"Two unknowns need two measurements. To find how many acceptors and how many donors a p-type semiconductor contains, measure the hole density at any two temperatures and solve the two equations."

Here is that plan tried out on a model sample. The hole densities are calculated, not measured, and each is given an error of ±5 %. The acceptor binding energy, 26.6 meV, is taken as known. Each coloured band holds every pair of concentrations that fits one reading.

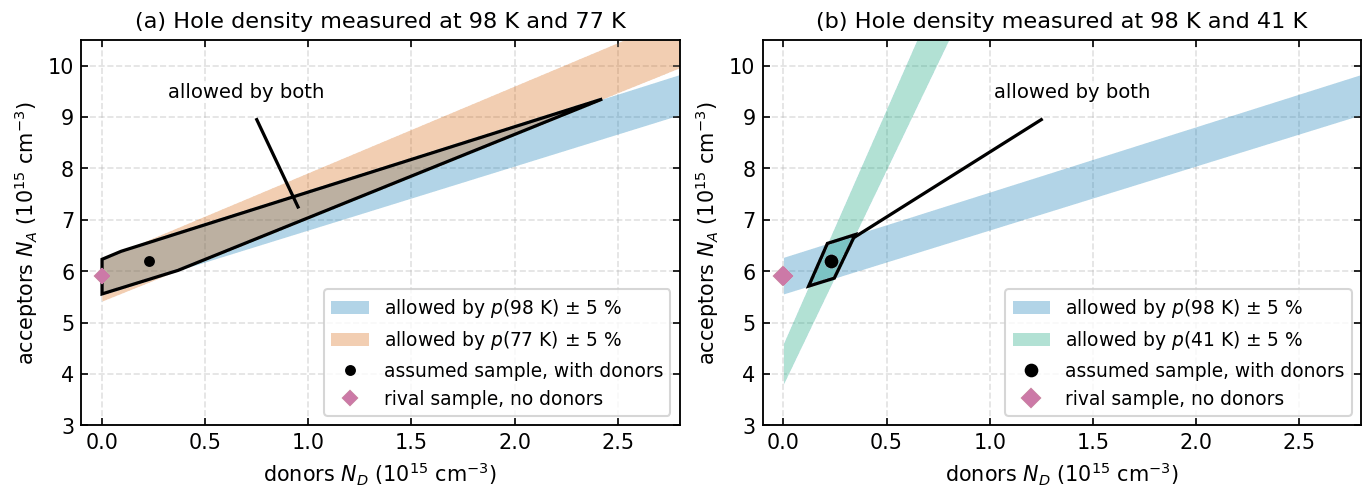

The count of equations is right, but "any two temperatures" fails in panel (a). Follow the black outline from the left axis to its sharp tip, and read the donor concentration at both ends. Every value between them survives both readings, including zero. The pink diamond, a sample with no donors at all, explains the data as well as the black dot does.

The cause is the slope of the bands. Each donor gives its electron to an acceptor, which becomes ionised without supplying a hole. To keep the hole density $p$ unchanged, an added donor must therefore be matched by one more *ionised* acceptor. If only a fraction $f$ of the acceptors is ionised, that takes $1/f$ acceptors in total:

$$\text{slope of a band} = \frac{1}{f}$$

So the slope is a gauge of ionisation. The blue band climbs by about 3.5 units over 2.8, a slope near 1.25, so about 80 % of the acceptors are ionised at 98 K. Do the same for the orange band: its slope is not very different, and the second equation nearly repeats the first.

A useful second temperature is one where $f$ has changed a lot. In panel (b), the lower edge of the green band rises from about 3.8 to 10.5 while the donor axis advances by only 0.8. The slope is about 8, so only about one acceptor in eight is ionised. This band cuts across the blue one, and the outline has come away from the left axis.

That gives a plan for deciding between the two samples, with the predictions worked out before cooling:

| Temperature | $p$ with donors ($10^{15}$ cm⁻³) | $p$ without donors ($10^{15}$ cm⁻³) | Difference |
|---|---:|---:|---:|
| 77 K | 3.52 | 3.56 | about 1 % |
| 41 K | 0.48 | 0.57 | about 20 % |

With a 5 % error, the 77 K reading can't decide, but the 41 K reading can. Nor can the donor-free explanation be saved by adjusting its acceptor concentration: on the line $N_D = 0$ in panel (b), look for a height that lies in both bands.

A run of the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
